The figure has four panels in two rows, all drawn to one scale. They show a slice through a constant-energy surface of one germanium-type conduction valley in wavevector space, with model masses. Lengths along its axes are proportional to the square root of mass.

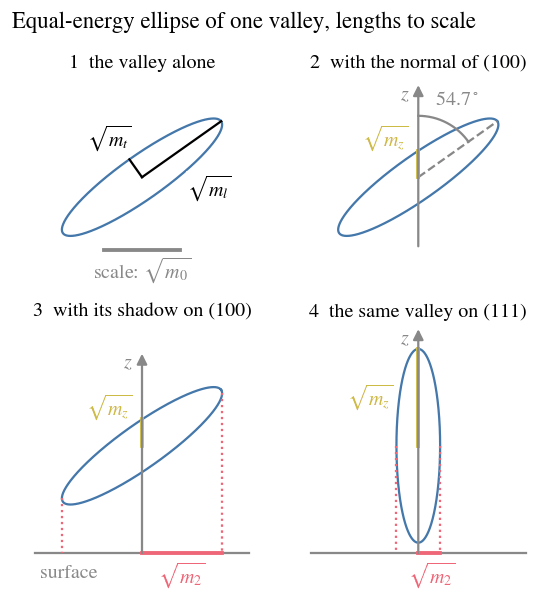

**Panel 1** shows a slender blue ellipse leaning to the upper right. Black lines from its centre mark the half-axes: the long one, $\sqrt{m_l}$, is about 1.25 times the grey scale bar $\sqrt{m_0}$ ($m_0$ is the free-electron mass); the short one, $\sqrt{m_t}$, is under a third of the bar.

**Panel 2** adds a vertical grey arrow $z$, the normal of a (100) surface, $54.7^\circ$ from the long axis. A short yellow segment runs up $z$ from the centre to the curve. This is $\sqrt{m_z}$, about 0.35 bars.

**Panel 3** adds the surface, a horizontal line below. Red dotted lines drop to it from the ellipse's leftmost and rightmost points. Half of this shadow, drawn solid red, is $\sqrt{m_2}$.

**Panel 4** stands the same ellipse upright, as on (111). Yellow now reaches the tip, and the shadow is narrow.

**What it means.** An electric field holding electrons against the surface quantizes their motion along $z$. With no in-plane wavevector, only the cut along $z$ counts, so yellow sets the confinement mass. In-plane motion follows the shadow because a bound state has no net velocity along $z$. Velocity is perpendicular to the curve, so it is purely horizontal exactly where the dotted lines touch.

Cut and shadow are tied together: turning the ellipse keeps its area, and

$$m_z m_2 = m_l m_t.$$

A valley that is heavy against confinement is therefore light along the surface in this direction. Use the half-axes and the yellow length to predict the red one in panel 3, then check it against the bar.

In a constant field, level energies scale as $m_z^{-1/3}$. From panel 3 to panel 4, $m_z$ grows by about $(1.25/0.35)^2 \approx 13$, so this valley's lowest level drops by a factor of about 2.3. On (111) only one of the four valleys stands upright; the other three remain tilted and lie higher.

Time and hardware: a run of the calculation behind this took 0.16 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
